The two-leak ambiguity of the pressurised-tracer test

In the pressurised-tracer test a sealed package is soaked in a tracer gas, which enters the cavity through any leak. The package is then taken out and, after a wait, placed in a leak detector that measures the tracer flowing back out. We derive this reading as a function of leak size, show that the function has a single maximum, locate the maximum, and show that every lower nonzero reading fits two different leaks.

1. Premises and conventions

(a) The cavity is rigid and has free volume V. The gases are ideal, the tracer pressure p is uniform within the cavity, and package and gas stay at one temperature T.

(b) The cavity holds no tracer at the start. Tracer enters and leaves through the leak alone; it neither permeates the walls nor sticks to any surface.

(c) The leak is one channel, or several in parallel, of fixed shape. At every pressure of the test the flow is free-molecular: molecules collide with the channel walls, which scatter them diffusely, and not with one another.

(d) During the soak, of duration t₁ > 0, the tracer pressure outside is a constant Pₛ. Afterwards it is zero, both during the wait, of duration t₂ > 0, and in the detector.

(e) The detector reports the whole tracer outflow R at the end of the wait, with no background and no delay.

All pressures are absolute partial pressures. Flows are throughputs, meaning kT times the number of molecules passing per unit time, where k is Boltzmann's constant. Their unit is Pa m³/s. The results below hold under premises (a) to (e).

2. From leak size to rate constant

By kinetic theory, a gas of number density n strikes a channel mouth of area A at the rate nAv̄/4. Here v̄ = √(8kT/(πm)) is the mean speed of molecules of mass m. A fraction w of them passes through the channel. Under premise (c) a molecule flies in straight lines between wall collisions and leaves each in a direction that does not depend on its speed. The fraction w is therefore set by the shape of the channel and is the same for every gas.

The streams in the two directions are independent, and they must cancel when the pressures are equal, so the product wA is the same from either end. Multiplying each stream by kT and using nkT for the pressure gives the net inward throughput

q = C (outside pressure − inside pressure), with C = wAv̄/4.   (1)

The conductances C of parallel channels add, and each is proportional to 1/√m. Gas sealed into the package does not affect the tracer flow, because the molecules do not collide with one another in the leak.

We state the size of a leak by its standard leak rate L. This is the throughput of a reference gas of molecular mass mᵣ, at temperature T, with the pressure P₀ = 1 atm on one side and vacuum on the other. The conductance for the reference gas is then L/P₀, and that for the tracer is

C = gL/P₀, with g = √(mᵣ/m).   (2)

Dividing by the cavity volume gives a rate constant,

x = C/V = Lg/(VP₀).   (3)

For a given package and tracer, x is proportional to L, so we use x as the measure of leak size. Its reciprocal is the time constant with which the cavity fills and empties.

3. The reading

The cavity holds pV/(kT) tracer molecules. At constant V and T the net inward throughput therefore equals V dp/dt. During the soak, equation (1) gives V dp/dt = C(Pₛ − p), or

dp/dt = x(Pₛ − p).

The solution that starts from p = 0 is p = Pₛ[1 − exp(−xt)]. At the end of the soak the cavity pressure is

p₁ = Pₛ[1 − exp(−xt₁)].   (4)

During the wait the outside pressure is zero, so dp/dt = −xp. After the time t₂ the pressure has fallen to

p₂ = p₁ exp(−xt₂).   (5)

The detector sees the outflow R = Cp₂ = Vxp₂. Inserting equations (4) and (5),

R(x) = PₛV x [1 − exp(−xt₁)] exp(−xt₂).   (6)

Three factors depend on the leak. The factor x is the conductance per unit volume, the bracket is the fraction of the soak pressure reached in the cavity, and the last exponential is the fraction of that tracer which survives the wait. The first two grow with the leak and the third shrinks.

The reading is positive for every x > 0. Since 1 − exp(−u) is less than both u and 1 for u > 0, it obeys the two bounds

R < PₛVt₁x² and R < PₛVx exp(−xt₂).   (7)

The first shows that R tends to zero as x → 0, where hardly any tracer gets in. The second shows that R also tends to zero as x → ∞, where the tracer has left before it can be measured.

4. There is a single maximum

Because R is positive, it rises and falls with its logarithm. Differentiating the logarithm of equation (6) gives

D(x) = d ln R/dx = 1/x + t₁/[exp(xt₁) − 1] − t₂.   (8)

A second differentiation gives

dD/dx = −1/x² − t₁² exp(xt₁)/[exp(xt₁) − 1]².

Both terms are negative, so D decreases strictly. It tends to +∞ as x → 0 and to −t₂ as x → ∞. A continuous, strictly decreasing function that passes from positive to negative values has one zero, which we call xₘ. The reading rises strictly for x < xₘ and falls strictly for x > xₘ. Its single maximum is Rₘ = R(xₘ).

The falling side is caused by the wait. If t₂ were zero, equation (8) would be positive for all x and the reading would grow with the leak throughout.

Equation (8) contains neither Pₛ nor V, so the two times alone fix xₘ. By equation (3), the leak that gives the largest reading is

Lₘ = VP₀xₘ/g.   (9)

It is proportional to the cavity volume and independent of the soak pressure.

5. Where the maximum lies

Introduce the slope of the reading on a log-log plot, S = d ln R/d ln x = xD. From equation (8),

S(x) = 1 + xt₁/[exp(xt₁) − 1] − xt₂.   (10)

The middle term is less than 1, because exp(u) − 1 > u for u > 0. Setting S = 0 therefore gives a first bound,

xₘ < 2/t₂.   (11)

To go further, define

y = xt₁/2, τ = t₂ + t₁/2, ε = t₁/t₂.

The time τ runs from the middle of the soak to the reading. The identity 2y/[exp(2y) − 1] = y coth y − y turns equation (10) into

S = 1 + y coth y − xτ.

With yₘ = xₘt₁/2, the condition for the maximum becomes

xₘτ = 2 + (yₘ coth yₘ − 1).   (12)

We now bound the term in parentheses. The power series of the hyperbolic functions give, with sums over j = 1, 2, 3, …,

y cosh y − sinh y = Σ 2j y^(2j+1)/(2j + 1)!,

(y²/3) sinh y = Σ [(2j + 1)/3] · 2j y^(2j+1)/(2j + 1)!.

Every term of the first series is positive. The second series has the same first term, and each of its later terms is larger. Dividing both by sinh y gives, for y > 0,

0 < y coth y − 1 < y²/3.   (13)

Dropping the term in parentheses from equation (12) leaves the estimate

x₀ = 2/τ = 2/(t₂ + t₁/2).   (14)

Its error follows from the bounds already found. Inequality (11) gives yₘ < ε. Dividing equation (12) by 2 and applying inequality (13) then yields

0 < xₘ/x₀ − 1 < ε²/6.   (15)

The relative error is of second order in ε. For t₁ ≪ t₂, equation (14) therefore gives the position of the maximum to first order in t₁/t₂, and it errs on the low side.

The height of the maximum follows in the same way. Since 1 − exp(−2y) = 2 exp(−y) sinh y, equation (6) can be written

R = PₛVt₁ · x² exp(−xτ) · (sinh y)/y.   (16)

The factor x² exp(−xτ) has the derivative x(2 − xτ) exp(−xτ), so it peaks at x₀, with the value 4 exp(−2)/τ². Define

R₀ = 4 exp(−2) PₛVt₁/τ².   (17)

The remaining factor, (sinh y)/y = 1 + y²/6 + …, exceeds 1 and increases with y. On one side, Rₘ ≥ R(x₀) > R₀. On the other side, at xₘ the factor x² exp(−xτ) cannot exceed its peak value, and yₘ < ε. Hence

R₀ < Rₘ < R₀ (sinh ε)/ε.   (18)

The relative error of R₀ is also of second order in ε.

6. Every lower reading fits two leaks

Let the detector show a value Q with 0 < Q < Rₘ. Between x = 0 and xₘ, the function R rises continuously and strictly from zero to Rₘ. By the intermediate value theorem it takes the value Q there, and by strict monotonicity it does so once, at a point x₋. Beyond xₘ it falls continuously and strictly from Rₘ towards zero, so it takes the value Q once more, at a point x₊. Thus

R(x₋) = R(x₊) = Q, with x₋ < xₘ < x₊.   (19)

Equation (3) converts these roots into two standard leak rates, L₋ and L₊. The reading Q = Rₘ fits the single leak Lₘ, and a reading above Rₘ fits no leak under the premises.

Since R = Cp₂, the two solutions have the same product of conductance and remaining pressure. The smaller leak passes tracer slowly from a cavity that still holds much of it. The larger leak passes tracer readily from a cavity whose tracer pressure is lower by the factor L₊/L₋. As Q tends to zero, x₋ tends to zero and x₊ grows without limit, so a lower reading leaves the two candidates farther apart.

7. Consequences for a pass-or-fail test

Suppose a package is rejected when its reading exceeds a threshold Q below Rₘ. By section 6 the rejected leaks are those with L₋ < L < L₊. A leak larger than L₊ passes, as does a leak smaller than L₋. To reject all leaks above L₋, the procedure needs a further test that covers L₊ and everything larger. If the threshold is set at or above Rₘ, no package is rejected.

A higher soak pressure widens the rejected interval. At either edge R stays equal to the threshold, and R is proportional to Pₛ, so d ln Pₛ + S d ln x = 0. This gives

d ln x/d ln Pₛ = −1/S.   (20)

The slope S is positive at x₋ and negative at x₊, so the lower edge moves down and the upper edge moves up. The upper edge remains finite at any finite pressure, by the second bound in (7).

A second reading removes the ambiguity of a nonzero first reading. Keep the package in tracer-free surroundings for a further time Δ, and call the new reading Q′. Replacing t₂ by t₂ + Δ in equation (6) multiplies the reading by exp(−xΔ). Therefore

x = ln(Q/Q′)/Δ.   (21)

This relation is one-to-one between x and the ratio Q/Q′, and it contains neither the soak pressure nor the soak time.

8. Numerical illustration

Take a quartz oscillator package, modelled by premises (a) to (e), with a free volume of 0.02 mL. The soak lasts 30 min and the wait 5 h. The tracer is helium, of mass 4.0026 amu, at an assumed soak pressure of 500 kPa. The reference gas is air, treated as a single gas with an assumed molecular mass of 29 amu. The values that follow belong to this model.

The mass factor is g = 2.69, the ratio of times is ε = 0.10, and τ = 5.25 h. Equation (14) gives

x₀ = 1.0582 × 10⁻⁴ s⁻¹,

while a numerical solution of the condition for the maximum gives

xₘ = 1.0598 × 10⁻⁴ s⁻¹.

The second exceeds the first by 0.152 %, within the bound of 0.167 % from (15). By equation (9), the leak that gives the largest reading is Lₘ = 7.98 × 10⁻⁸ Pa m³/s. That reading is Rₘ = 2.732 × 10⁻⁸ Pa m³/s, against the estimate R₀ = 2.728 × 10⁻⁸ Pa m³/s from equation (17).

Now let the detector show Q = 1.0 × 10⁻⁹ Pa m³/s, which is 3.7 % of the maximum. Solving equation (6) numerically on each side of xₘ gives two leaks.

Smaller leak:
x₋ = 8.04 × 10⁻⁶ s⁻¹ and L₋ = 6.05 × 10⁻⁹ Pa m³/s.
The cavity reaches 7.19 kPa of helium during the soak and holds 6.22 kPa at the reading.

Larger leak:
x₊ = 4.31 × 10⁻⁴ s⁻¹ and L₊ = 3.24 × 10⁻⁷ Pa m³/s.
The cavity reaches 270 kPa of helium during the soak and holds 0.116 kPa at the reading.

The two leaks differ by a factor of 53.5 and give the same reading. If Q is the reject threshold, every package with a leak above 3.24 × 10⁻⁷ Pa m³/s passes. The slope at that edge is S = −6.09, so by equation (20) the edge responds weakly to the soak pressure: solving equation (6) again with Pₛ doubled raises it by 11 %.

A second reading, taken Δ = 1 h later, would be 9.71 × 10⁻¹⁰ Pa m³/s for the smaller leak and 2.12 × 10⁻¹⁰ Pa m³/s for the larger. The signal keeps 97.1 % of its value in the first case and 21.2 % in the second, and equation (21) returns x₋ or x₊ accordingly.

A single peak at Lₘ makes the reading cross the level Q twice, at L₋ and L₊, as the logarithmic plot of equation (6) against leak size shows for V = 0.02 mL, t₁ = 30 min, t₂ = 5 h and Pₛ = 500 kPa. Doubling Pₛ lifts the whole curve without shifting the peak sideways, and moves the crossing on the steep falling side only slightly. The second reading, taken Δ = 1 h later for the original soak pressure, nearly coincides with the first at L₋ but lies well below it at L₊, which tells the two leaks apart.

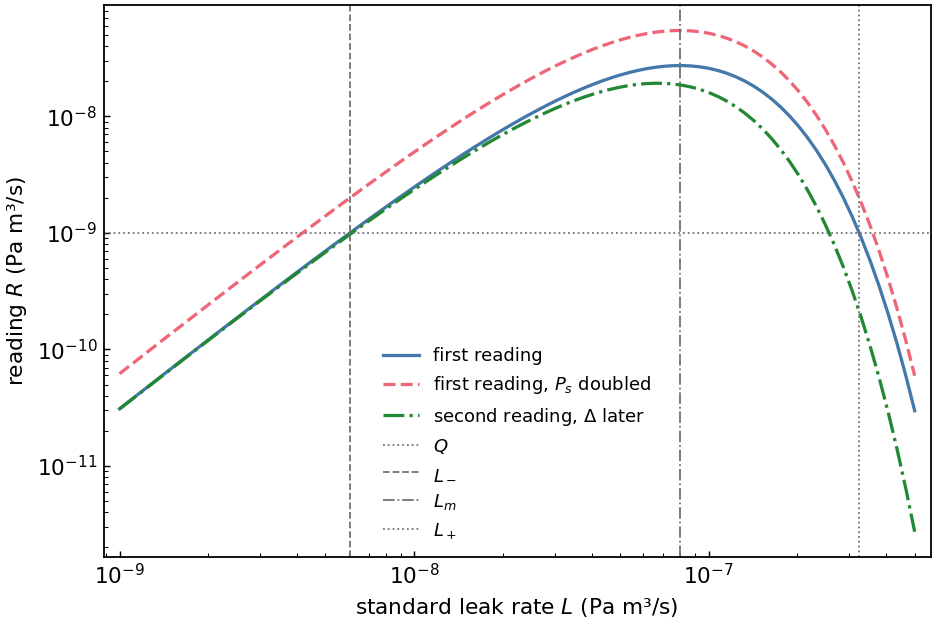

